Dear colleague,

Adatoms that cross a step without being incorporated weaken the force that makes a train of steps meander. Let $\Delta$ be the difference in adatom density between the two edges of a terrace. I derive below that the drive is $\Omega D\Delta q^2$, that direct crossing lowers $\Delta$, and that on narrow terraces, where $D/L$ exceeds the crossing coefficient $P$, less than half of the drive can be removed in this way.

\paragraph{Premises and signs.}
Your surface descends toward $+x$, and the straight steps run along $y$ at equal spacing $L$. I count $x$ from the mean position of one step at the instant considered. The terrace $0<x<L$ then has an ascending step at its left edge, where it is the lower terrace, and a descending step at its right edge, where it is the upper terrace.

Atoms arrive at a rate $F$ per area and time and diffuse with an isotropic coefficient $D$. They neither desorb nor nucleate islands. Each atom incorporated at a step adds an area $\Omega$ to the upper terrace. The adatom density $\rho$ is taken to follow the step positions at once, so that at each instant
\begin{equation}
D\nabla^2\rho+F=0 \label{diff}
\end{equation}
holds with the steps regarded as fixed. The adatoms swept up or released by the motion of a step are left out of its mass balance.

A step takes up atoms from its lower side with coefficient $k_+$ and from its upper side with coefficient $k_-$. In addition, atoms cross the step directly with coefficient $P$. All three have the dimension of a velocity, and they are positive and independent of step orientation. Write $\rho_+$ and $\rho_-$ for the densities on the lower and upper side of a step, $\rho_s$ for the density in equilibrium with it, and $\mathbf n$ for the unit normal pointing to the lower terrace. The fluxes reaching the step from the two sides are
\begin{align}
D\,\mathbf n\cdot\nabla\rho\,|_+ &= k_+(\rho_+-\rho_s)+P(\rho_+-\rho_-), \label{bcp}\\
-D\,\mathbf n\cdot\nabla\rho\,|_- &= k_-(\rho_--\rho_s)+P(\rho_--\rho_+). \label{bcm}
\end{align}
The crossing terms cancel in the sum, because an atom that crosses is not incorporated. The normal velocity of the step is therefore
\begin{equation}
v=\Omega\left(D\,\mathbf n\cdot\nabla\rho\,|_+-D\,\mathbf n\cdot\nabla\rho\,|_-\right). \label{vel}
\end{equation}
The equilibrium density is $\rho_s=\rho_{\rm eq}+g\kappa$ with $g\ge0$, where the curvature $\kappa$ is positive where the upper terrace bulges outward. Diffusion along the step edge and elastic interaction between steps are absent from the model.

\paragraph{The straight train.}
All terraces are equivalent, so the upper side of the step at $x=0$ has the same density as the right edge of our terrace. Put $\rho_0(x)=\rho_{\rm eq}+u(x)$ and define
\begin{equation}
\Delta=u(L)-u(0).
\end{equation}
Equation \eqref{diff} gives $u''=-F/D$. Integrating twice and fixing the linear term by the definition of $\Delta$, we get
\begin{equation}
u(x)=u(0)+\left(\frac{FL}{2D}+\frac{\Delta}{L}\right)x-\frac{F}{2D}x^2. \label{profile}
\end{equation}
The fluxes to the two edges follow by differentiation:
\begin{equation}
Du'(0)=\frac{FL}{2}+\frac{D\Delta}{L},\qquad
-Du'(L)=\frac{FL}{2}-\frac{D\Delta}{L}.
\end{equation}
Their sum is $FL$, the number of atoms landing on the terrace per unit step length and time. The straight steps thus advance at $V=\Omega FL$, whatever the value of $P$.

We insert these fluxes in \eqref{bcp} and \eqref{bcm}. At the left edge $\rho_+-\rho_-=-\Delta$, and at the right edge $\rho_--\rho_+=\Delta$. Hence
\begin{align}
k_+u(0)&=\frac{FL}{2}+\left(\frac DL+P\right)\Delta,\\
k_-u(L)&=\frac{FL}{2}-\left(\frac DL+P\right)\Delta.
\end{align}
Divide the first equation by $k_+$ and the second by $k_-$, and subtract the first from the second:
\begin{equation}
\Delta=\frac{FL}{2}\left(\frac1{k_-}-\frac1{k_+}\right)-\left(\frac DL+P\right)\left(\frac1{k_+}+\frac1{k_-}\right)\Delta .
\end{equation}
Multiplying by $k_+k_-$ and collecting the terms in $\Delta$ gives
\begin{equation}
\boxed{\;\Delta=\frac{FL\,(k_+-k_-)}{2\left[(k_++k_-)\left(D/L+P\right)+k_+k_-\right]}\;} \label{delta}
\end{equation}
The bracket is positive, so $\Delta$ has the sign of $k_+-k_-$. If atoms attach more readily from below than from above, the density is higher at the descending edge. Crossing enters beside $D/L$ because both processes carry atoms between the same two densities: diffusion across the terrace, and direct passage through the step.

\paragraph{The in-phase meander.}
Now displace every step by the same small amount
\begin{equation}
\zeta(y,t)=\varepsilon e^{\omega t}\cos qy .
\end{equation}
The terrace lies between $x=\zeta$ and $x=L+\zeta$. I seek the density with the same periodicity as the steps, in the form
\begin{equation}
\rho=\rho_0(x)+\zeta(y,t)\,r(x).
\end{equation}
Since $\rho_0$ already satisfies \eqref{diff}, the first-order part obeys
\begin{equation}
r''=q^2r. \label{req}
\end{equation}

The boundary conditions must be taken on the displaced steps. The derivative $\partial_y\rho$ is of first order, and the $y$ component of $\mathbf n$ is too, so their product is of second order and $\mathbf n\cdot\nabla\rho$ may be replaced by $\partial_x\rho$. Expanding about the undisplaced left edge,
\begin{align}
\rho(\zeta,y)&=\rho_0(0)+\zeta\left[\rho_0'(0)+r(0)\right],\\
\partial_x\rho(\zeta,y)&=\rho_0'(0)+\zeta\left[-F/D+r'(0)\right],
\end{align}
where $\rho_0''=-F/D$ has been used. The right edge is treated in the same way. Abbreviate
\begin{equation}
s_0=r(0)+\rho_0'(0),\qquad s_L=r(L)+\rho_0'(L).
\end{equation}
The curvature is $\kappa=-\partial_y^2\zeta=q^2\zeta$ to first order. The coefficients of $\zeta$ in \eqref{bcp} and \eqref{bcm} then give
\begin{align}
Dr'(0)-F&=k_+(s_0-gq^2)+P(s_0-s_L), \label{lin1}\\
-Dr'(L)+F&=k_-(s_L-gq^2)+P(s_L-s_0). \label{lin2}
\end{align}

The first-order part of \eqref{vel} is the growth rate. The two terms in $F$ cancel, and \eqref{req} turns the remaining difference of slopes into an integral:
\begin{equation}
\omega=\Omega D\left[r'(0)-r'(L)\right]=-\Omega Dq^2\int_0^L r(x)\,dx. \label{omega}
\end{equation}
One factor $q^2$ is now explicit. For the leading term of $\omega$ we therefore need $r$ at $q=0$.

At $q=0$ a meander is a rigid shift of the whole train, and the density must shift with it. This suggests
\begin{equation}
r(x)=-\rho_0'(x)\qquad (q=0). \label{shift}
\end{equation}
Let us check it. The function $\rho_0'$ is linear in $x$, so $r''=0$. Both $s_0$ and $s_L$ vanish, so the right-hand sides of \eqref{lin1} and \eqref{lin2} are zero at $q=0$. On the left, $Dr'=-D\rho_0''=F$, so these sides are zero as well.

It remains to show that there is no second solution and that $r$ changes smoothly with $q^2$. For small $q$ write
\begin{equation}
r=A\cosh qx+B\,\frac{\sinh qx}{q}.
\end{equation}
Both functions have power series in $q^2$. Conditions \eqref{lin1} and \eqref{lin2} are two linear equations for $A$ and $B$, with coefficients that are also power series in $q^2$. At $q=0$, where $r=A+Bx$, their matrix is
\begin{equation}
\begin{pmatrix}k_+&-(D+PL)\\ k_-&k_-L+D+PL\end{pmatrix},
\end{equation}
with determinant
\begin{equation}
L\left[(k_++k_-)\left(\frac DL+P\right)+k_+k_-\right]>0 .
\end{equation}
This is $L$ times the bracket in \eqref{delta}. A non-zero determinant makes the solution at $q=0$ unique. By Cramer's rule it also makes $A$ and $B$ power series in $q^2$ near $q=0$. Hence $r=-\rho_0'+O(q^2)$, and
\begin{equation}
\int_0^L r\,dx=-\left[\rho_0(L)-\rho_0(0)\right]+O(q^2)=-\Delta+O(q^2).
\end{equation}
With \eqref{omega} this yields
\begin{equation}
\boxed{\;\omega=\Omega D\Delta\,q^2+O(q^4)\;} \label{drive}
\end{equation}
For $k_+>k_-$ the coefficient of $q^2$ is positive, and long meanders grow.

The mechanism can be read from the current along the steps. Integrated over the terrace width it is, to leading order in $q$,
\begin{equation}
J_y=-D\,\partial_y\zeta\int_0^Lr\,dx=D\Delta\,\partial_y\zeta .
\end{equation}
It runs toward larger $\zeta$, that is, toward the parts of the step that are already ahead. Its strength is set by the density difference $\Delta$, and it is through $\Delta$ that crossing acts on the drive.

\paragraph{What capillarity contributes.}
The part of $r$ proportional to $g$ can be written $gq^2w(x)$. At $q=0$ the function $w$ obeys $w''=0$ with
\begin{align}
Dw'(0)&=k_+[w(0)-1]+P[w(0)-w(L)],\\
-Dw'(L)&=k_-[w(L)-1]+P[w(L)-w(0)].
\end{align}
The constant $w=1$ satisfies all three conditions, and the same determinant makes it unique. Equation \eqref{omega} then gives the capillary part of the growth rate,
\begin{equation}
\omega_g=-\Omega DLg\,q^4+O(q^6).
\end{equation}
Its leading term is stabilising for $g>0$ and contains no $P$. Crossing thus weakens the $q^2$ drive while leaving the leading capillary smoothing unchanged. The flux contributes a further term of order $q^4$, which is included in the remainder of \eqref{drive}.

\paragraph{How much crossing removes.}
Define the combined attachment coefficient
\begin{equation}
K=\frac{k_+k_-}{k_++k_-}.
\end{equation}
Dividing numerator and denominator of \eqref{delta} by $k_++k_-$ gives
\begin{equation}
\Delta=\frac{FL}{2}\,\frac{k_+-k_-}{k_++k_-}\,\frac{1}{D/L+K+P}.
\end{equation}
For $k_+\neq k_-$, the ratio of the drive with crossing to the drive without it is
\begin{equation}
S=\frac{\Delta(P)}{\Delta(0)}=\frac{D/L+K}{D/L+K+P}. \label{supp}
\end{equation}
Three consequences follow.

First, $S$ falls steadily as $P$ rises and tends to zero as $1/P$. The crossing flux $P\Delta$ stays finite in this limit:
\begin{equation}
\lim_{P\to\infty}P\Delta=\frac{FL}{2}\,\frac{k_+-k_-}{k_++k_-}.
\end{equation}
A very permeable step passes this flux with a vanishing density difference, and the $q^2$ drive vanishes with that difference.

Second, the drive is halved at $P=D/L+K$. This value is larger than $D/L$. On terraces narrow enough that $D/L>P$, we have $D/L+K>P$, and \eqref{supp} gives
\begin{equation}
S>\tfrac12\qquad\text{for}\qquad P<D/L. \label{half}
\end{equation}

Third, narrowing the terraces at fixed $D$, $k_\pm$ and $P$ raises $D/L$ and brings $S$ closer to one. The drive itself nevertheless becomes small, since
\begin{equation}
\lim_{L\to0}\frac{D\Delta}{L^2}=\frac F2\,\frac{k_+-k_-}{k_++k_-}. \label{narrow}
\end{equation}
In this limit the coefficient $\Omega D\Delta$ falls as $L^2$, and $P$ drops out of it. Diffusion across the terrace has then levelled the density more effectively than crossing could.

\paragraph{A worked case for narrow terraces.}
Take a model surface of the Ag(111) kind with terraces of width $L=$ 5~nm, a deposition rate $\Omega F=$ 0.5 monolayers per second and a meander wavelength of 100~nm. The model parameters are all assumed: $\Omega=$ 0.07~nm$^2$, $D=$ 0.0001~cm$^2$/s, $k_+=$ 30~m/s, $k_-=$ 0.2~m/s and $P=$ 0.5~m/s. The results below therefore belong to the model and are not measured properties of silver.

The diffusion velocity is $D/L=$ 2~m/s, which exceeds $P$ as the setting requires. The combined attachment coefficient is $K=$ 0.199~m/s. Equation \eqref{delta} gives
\begin{equation}
\Delta=\text{0.00653}\ \text{adatoms per square micrometre},
\end{equation}
and the coefficient of the drive is $\Omega D\Delta=$ 4.57~nm$^2$/s. With $q=2\pi/\lambda$, where $\lambda$ is the meander wavelength, the leading term of \eqref{drive} is
\begin{equation}
\Omega D\Delta q^2=\text{0.0180}\ \mathrm{s^{-1}} .
\end{equation}
Under this drive alone the meander amplitude grows by a factor $e$ in 55.4~s, during which 27.7 monolayers are deposited.

For impermeable steps, $P=0$, the same term would be 0.0221~s$^{-1}$. The suppression factor is $S=$ 0.815, so crossing removes 18.5 per cent of the drive, in accord with the bound \eqref{half}. To halve the drive at this terrace width, $P$ would have to reach 2.20~m/s.

Terrace width $L$ is varied in the plot of $S$, with $D=$ 0.0001~cm$^2$/s, $k_+=$ 30~m/s, $k_-=$ 0.2~m/s and $P=$ 0.5~m/s held fixed. To the left of $L=D/P=$ 20~nm, where $D/L>P$, the curve stays above one half and rises toward one as the terraces narrow. It falls to one half only at the larger width $L=$ 33.2~nm.

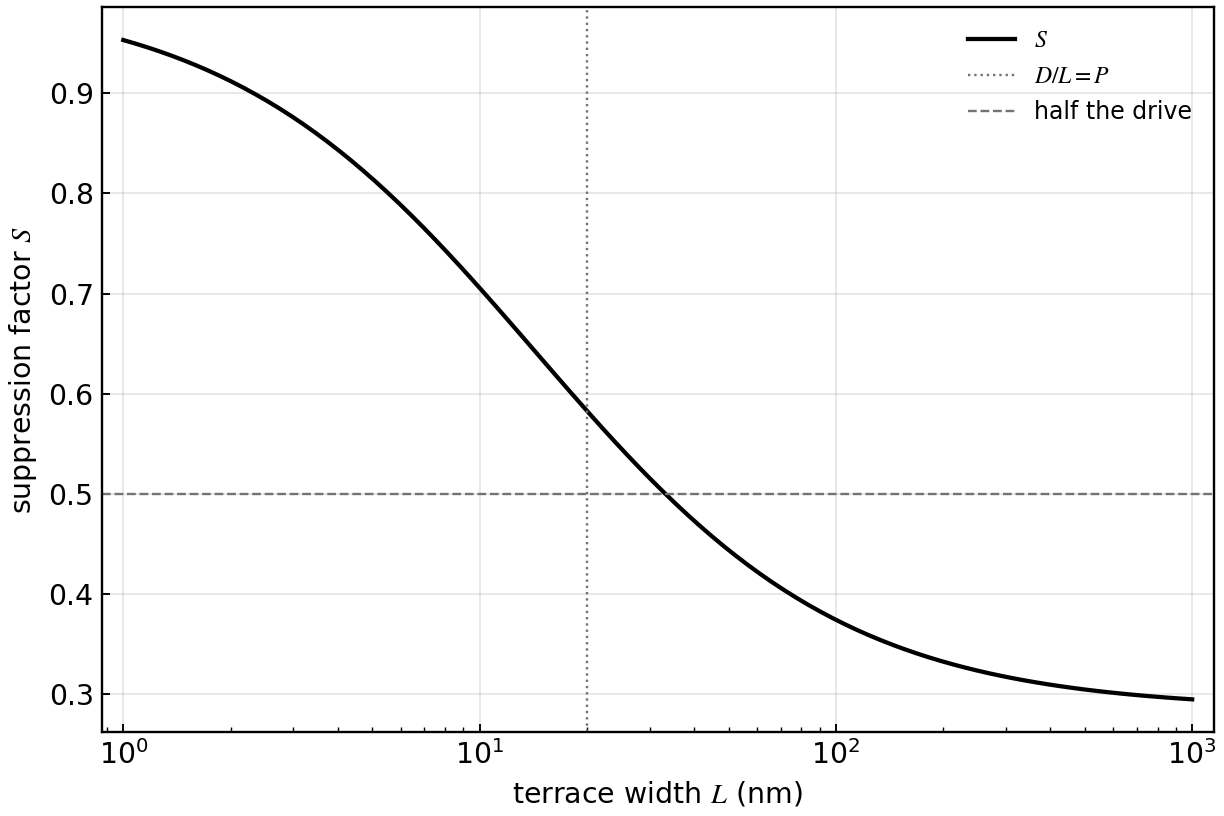

The expansion in $q$ can be checked at the same wavelength. Solving \eqref{req}, \eqref{lin1} and \eqref{lin2} at finite $q$ with $g=0$, and inserting $r$ in \eqref{omega}, gives a growth rate of 0.0176~s$^{-1}$, which is 0.976 times the leading term.